Which vibration shapes the intervalence band of a class III dimer, the antisymmetric or the symmetric one?

Question

I am working on a model of a mixed-valence dimer of the [Mo₂Cl₉]²⁻ type: two equivalent metal centres, L and R, with one orbital each and one odd electron between them. The metal mass and the temperatures are given. All other data are assumed model values, so the results belong to the model and not to the real ion. Energies are quoted as wavenumbers, E/hc.

• Electronic coupling at the ground-state geometry: H₀ = 5000 cm⁻¹.
• Antisymmetric (Piepho–Krausz–Schatz, PKS) mode q, in which one coordination shell expands while the other contracts: ħω = 300 cm⁻¹, reorganisation energy λ = 2500 cm⁻¹.
• Symmetric mode Q, the change in the metal–metal distance: ħΩ = 150 cm⁻¹. Its mass M is taken as the reduced mass of two atoms of 95.95 amu each.
• The coupling falls linearly with distance: H(Q) = H₀ + H′Q, with H′ = dH/dQ = −4000 cm⁻¹/Å.

(a) Is the antisymmetric mode displaced in the intervalence transition, and what is its frequency on each surface?
(b) What are the Huang–Rhys factor and the change in bond length for the symmetric mode?
(c) Which vibronic lines appear at 0 K, and with what weights?
(d) What are the centre, width and asymmetry of the band at 0 K and 300 K, and how much does each mode contribute?

Answer

The antisymmetric mode is undisplaced and changes its frequency. The symmetric mode is displaced and gives a progression with S = 6.66, which supplies 97% of the variance of the band at 300 K. It also supplies most of the skew towards high energy, although the antisymmetric mode takes a growing share of that on warming. Here is the derivation.

1. The model

Use the localised states |L⟩ and |R⟩ as the basis, and let q be mass-weighted, so that its kinetic energy is p²/2. Exchanging the two centres reverses q and leaves Q unchanged. The potential energy matrix with linear couplings that respects this symmetry is

V_LL = W + gq,  V_RR = W − gq,  V_LR = V_RL = −H(Q),

W = ½ω²q² + ½MΩ²Q² + H′Q.

The linear term in W fixes the origin of Q. As shown below, it puts the ground-state equilibrium at Q = 0.

With the coupling H switched off and Q fixed, the two localised states have minima at q = ∓g/ω². The reorganisation energy is the vertical gap between them at either minimum:

λ = 2g²/ω².

The eigenvalues of the matrix are the adiabatic surfaces

E∓ = W ∓ √[H(Q)² + g²q²].  (1)

Throughout, the subscript − labels the lower surface and + the upper one. The spectrum is calculated on four premises:

• The nuclei move on one adiabatic surface at a time (Born–Oppenheimer approximation).
• Both surfaces are expanded to second order about the ground-state geometry.
• The transition dipole is independent of q and Q (Condon approximation).
• The dimer starts in thermal equilibrium on the lower surface, and the individual lines have no width.

2. Part (a): the antisymmetric mode

For H₀ > 0, the square root in (1) is, to second order in q and Q,

H₀ + H′Q + g²q²/(2H₀).

Define r = λ/(2H₀), so that g²/H₀ = rω². The two surfaces become

E₋ = −H₀ + ½ω²(1 − r)q² + ½MΩ²Q²,  (2)

E₊ = +H₀ + ½ω²(1 + r)q² + ½MΩ²Q² + 2H′Q.  (3)

The point q = Q = 0 is a minimum of the lower surface when r < 1, that is, when 2H₀ > λ. This is the class III condition. Here

r = 2500 cm⁻¹ / (2 × 5000 cm⁻¹) = 0.25,

so it is met. At the minimum the electronic states are (|L⟩ + |R⟩)/√2 and (|L⟩ − |R⟩)/√2, each with half of the odd electron on either centre.

The coupling gq has zero expectation value in both of these states, so neither exerts a force along q. Accordingly (2) and (3) contain no term linear in q, and both surfaces have their minimum at q = 0. The mode is undisplaced, and its curvature gives the frequencies

ω∓ = ω√(1 ∓ λ/2H₀).  (4)

With the data,

ħω₋ = 300 cm⁻¹ × √0.75 = 260 cm⁻¹,
ħω₊ = 300 cm⁻¹ × √1.25 = 335 cm⁻¹.

3. Part (b): the symmetric mode

The coupling enters the two delocalised states with opposite signs, as ∓H(Q). Their slopes along Q therefore differ by 2H′, while their curvatures are equal. Minimising (3) gives the displacement of the upper surface:

Qₑ = −2H′/(MΩ²).  (5)

Since H′ is negative, the metal–metal distance grows on excitation. In moving from Q = 0 to Qₑ, the upper state loses the energy ½MΩ²Qₑ² = 2H′²/(MΩ²). The Huang–Rhys factor is this energy in units of the vibrational quantum:

S = MΩQₑ²/(2ħ) = 2H′²/(MħΩ³).  (6)

In SI units the data are

M = ½ × 95.95 amu = 7.97 × 10⁻²⁶ kg,
Ω = 2.83 × 10¹³ s⁻¹,
MΩ² = 63.6 J/m²,
ħΩ = 2.98 × 10⁻²¹ J,
H′ = −7.95 × 10⁻¹⁰ J/m.

Equations (5) and (6) then give

Qₑ = 2 × (7.95 × 10⁻¹⁰ J/m) / (63.6 J/m²) = 2.50 × 10⁻¹¹ m = 0.250 Å,

S = 2 × (7.95 × 10⁻¹⁰ J/m)² / [(63.6 J/m²) × (2.98 × 10⁻²¹ J)] = 6.66.

Numerator and denominator of S both have the unit J²/m², so S is a pure number. The relaxation energy is SħΩ = 999.5 cm⁻¹. At the upper minimum the coupling is H(Qₑ) = H₀ − SħΩ = 4001 cm⁻¹, so it stays positive over the whole displacement.

4. Part (c): the lines at 0 K

The surfaces (2) and (3) separate in q and Q, so the weight of a line is a product of two Franck–Condon factors. The band origin is the difference between the two zero-point levels:

E₀₀ = 2H₀ − SħΩ + ½ħ(ω₊ − ω₋) = 9038 cm⁻¹.

For the symmetric mode, let b be the lowering operator of the upper oscillator. Because of the shift Qₑ, the lowering operator of the lower oscillator is b + √S, and it annihilates the initial state. Expand that state in the upper levels with coefficients cₙ. The condition reads √(n + 1) cₙ₊₁ = −√S cₙ, and normalisation gives the Poisson progression

Pₙ = exp(−S) Sⁿ/n!.  (7)

Its members lie at E₀₀ + nħΩ. Every second one is listed here:

n = 0:  9038 cm⁻¹,  Pₙ = 0.00128
n = 2:  9338 cm⁻¹,  Pₙ = 0.0283
n = 4:  9638 cm⁻¹,  Pₙ = 0.105
n = 6:  9938 cm⁻¹,  Pₙ = 0.155
n = 8:  10238 cm⁻¹,  Pₙ = 0.123
n = 10:  10538 cm⁻¹,  Pₙ = 0.0607
n = 12:  10838 cm⁻¹,  Pₙ = 0.0204
n = 14:  11138 cm⁻¹,  Pₙ = 0.00498

Since Pₙ/Pₙ₋₁ = S/n, the weights rise as long as n < S, and the strongest line is n = 6. The distribution has mean S and standard deviation √S. The lines more than two standard deviations above the mean (n ≥ 12) carry 4.0% of the weight, and those more than two below it (n ≤ 1) carry 0.98%. This excess is the high-energy tail of the progression.

For the antisymmetric mode, the initial state is annihilated by ω₋q + ip. In terms of the ladder operators a and a† of the upper oscillator, this operator is proportional to a − ta†, where

t = (ω₊ − ω₋)/(ω₊ + ω₋) = 0.127.

The expansion coefficients dₘ then obey d₁ = 0 and √(m + 1) dₘ₊₁ = t√m dₘ₋₁. All odd levels have zero weight. For the even levels m = 2j, the recursion and normalisation give

w₂ⱼ = √(1 − t²) × [(2j)!/(j!)²] × (t/2)²ʲ.  (8)

The first two weights are w₀ = 0.9919 and w₂ = 0.0080. Each member of the symmetric progression thus keeps 99.2% of its weight in the line with no antisymmetric quanta. Its first satellite lies 2ħω₊ = 671 cm⁻¹ higher.

5. Part (d): moments at any temperature

Define the line shape, of unit area, as

I(E) = Σ ρᵢ |⟨f|i⟩|² δ(E − ε_f + εᵢ).

The sum runs over the vibrational levels i of the lower surface and f of the upper one, with energies εᵢ and ε_f, and ρᵢ is the Boltzmann population. In the Condon approximation I(E) is proportional to the absorption coefficient divided by the photon energy.

Let K₋ and K₊ be the vibrational Hamiltonians on the two surfaces. Their difference is the vertical gap, which by (2) and (3) is

U = K₊ − K₋ = 2H₀ + 2H′Q + rω²q².  (9)

The gap is linear in the symmetric coordinate and quadratic in the antisymmetric one.

By completeness of the final states, the nth moment of I(E) is the thermal average of ⟨i|(K₊ − εᵢ)ⁿ|i⟩. Since (K₊ − εᵢ)|i⟩ = U|i⟩, the first three moments are

⟨U⟩,  ⟨U²⟩,  ⟨U³⟩ + ⟨U[K₋, U]⟩,

with all averages taken on the lower surface. In a stationary state the last term is half of a double commutator, which the kinetic energy determines:

⟨U[K₋, U]⟩ = ½⟨[U, [K₋, U]]⟩ = (ħ²/2)⟨(∂U/∂Q)²/M + (∂U/∂q)²⟩.  (10)

In thermal equilibrium Q and q are independent Gaussian variables of zero mean. With k the Boltzmann constant, their variances are

⟨Q²⟩ = (ħ/2MΩ) coth(ħΩ/2kT),
⟨q²⟩ = (ħ/2ω₋) coth(ħω₋/2kT).

The linear term of (9) has zero mean and zero third moment. Its variance is 4H′²⟨Q²⟩ = S(ħΩ)² coth(ħΩ/2kT), and it contributes 2ħ²H′²/M = S(ħΩ)³ to (10).

The quadratic term has the mean

u = rω²⟨q²⟩ = [r(ħω)²/(2ħω₋)] coth(ħω₋/2kT).  (11)

The Gaussian averages ⟨q⁴⟩ = 3⟨q²⟩² and ⟨q⁶⟩ = 15⟨q²⟩³ give it the variance 2u² and the third central moment 8u³. It contributes 2ħ²r²ω⁴⟨q²⟩ = 2r(ħω)²u to (10).

Variances and third central moments of independent variables add. The centre Ē, variance σ² and third central moment μ₃ of the band are therefore

Ē = 2H₀ + u,  (12)

σ² = S(ħΩ)² coth(ħΩ/2kT) + 2u²,  (13)

μ₃ = S(ħΩ)³ + [8u³ + 2r(ħω)²u].  (14)

In (13) and (14) the first term belongs to the symmetric mode and the rest to the antisymmetric mode. Every term of μ₃ is positive, so both modes skew the band towards high energy.

6. Part (d): the numbers

At 0 K both hyperbolic cotangents equal 1, and (11) gives

u = 0.25 × (300 cm⁻¹)² / (2 × 260 cm⁻¹) = 43.3 cm⁻¹.

Equations (12) to (14), with the symmetric contribution written first, give

Ē = 10043 cm⁻¹,
σ² = 1.50 × 10⁵ cm⁻² + 3750 cm⁻², so σ = 392 cm⁻¹,
μ₃ = 2.25 × 10⁷ cm⁻³ + 2.60 × 10⁶ cm⁻³, so the skewness μ₃/σ³ is 0.42.

At 300 K the thermal energy is kT = 208.5 cm⁻¹. Then coth(ħΩ/2kT) = 2.90 and coth(ħω₋/2kT) = 1.81, so u = 78.3 cm⁻¹ and

Ē = 10078 cm⁻¹,
σ² = 4.35 × 10⁵ cm⁻² + 1.23 × 10⁴ cm⁻², so σ = 668 cm⁻¹,
μ₃ = 2.25 × 10⁷ cm⁻³ + 7.36 × 10⁶ cm⁻³, so the skewness is 0.10.

A Gaussian of the same variance has the full width at half maximum σ√(8 ln 2), which is 923 cm⁻¹ at 0 K and 1574 cm⁻¹ at 300 K.

The symmetric mode sets the width. It supplies 97.6% of σ² at 0 K and 97.3% at 300 K. If H′ were zero with the other data unchanged, the progression would collapse to a single member, and σ at 300 K would fall from 668 cm⁻¹ to √2 u = 111 cm⁻¹.

The symmetric mode also supplies most of the asymmetry, with 90% of μ₃ at 0 K and 75% at 300 K. Its share falls because S(ħΩ)³ is independent of temperature, whereas the antisymmetric term grows with u: thermal motion along q raises the gap (9) for either sign of q. Between the two temperatures σ³ grows by a larger factor than μ₃, so the band at 300 K is both broader and less skewed than at 0 K.

Compared with a Gaussian of the same centre and variance, multiplied by the line spacing ħΩ, the lines at 0 K are weaker in the low-energy tail and stronger in the high-energy tail, and the strongest lies below the centre Ē = 10043 cm⁻¹. The plot shows the weights w₀Pₙ of the lines with no antisymmetric quanta and w₂Pₙ of those with two, for S = 6.66 and r = 0.25. The second series carries only 0.80% of the total weight, so the symmetric progression shapes the band almost alone.

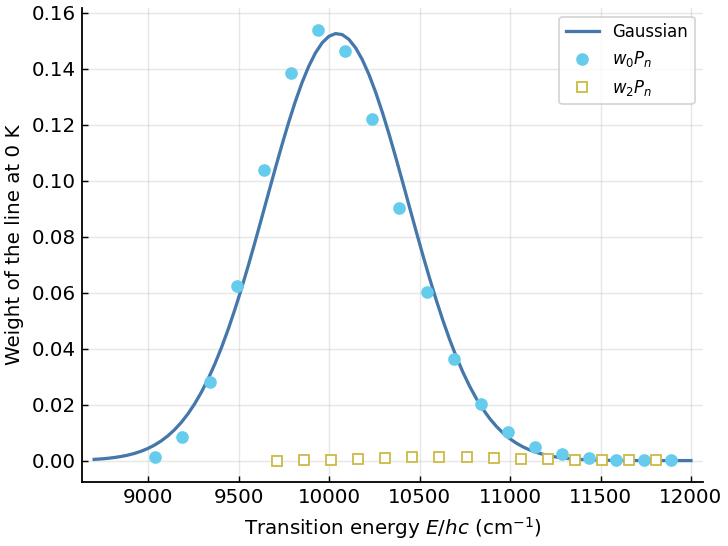

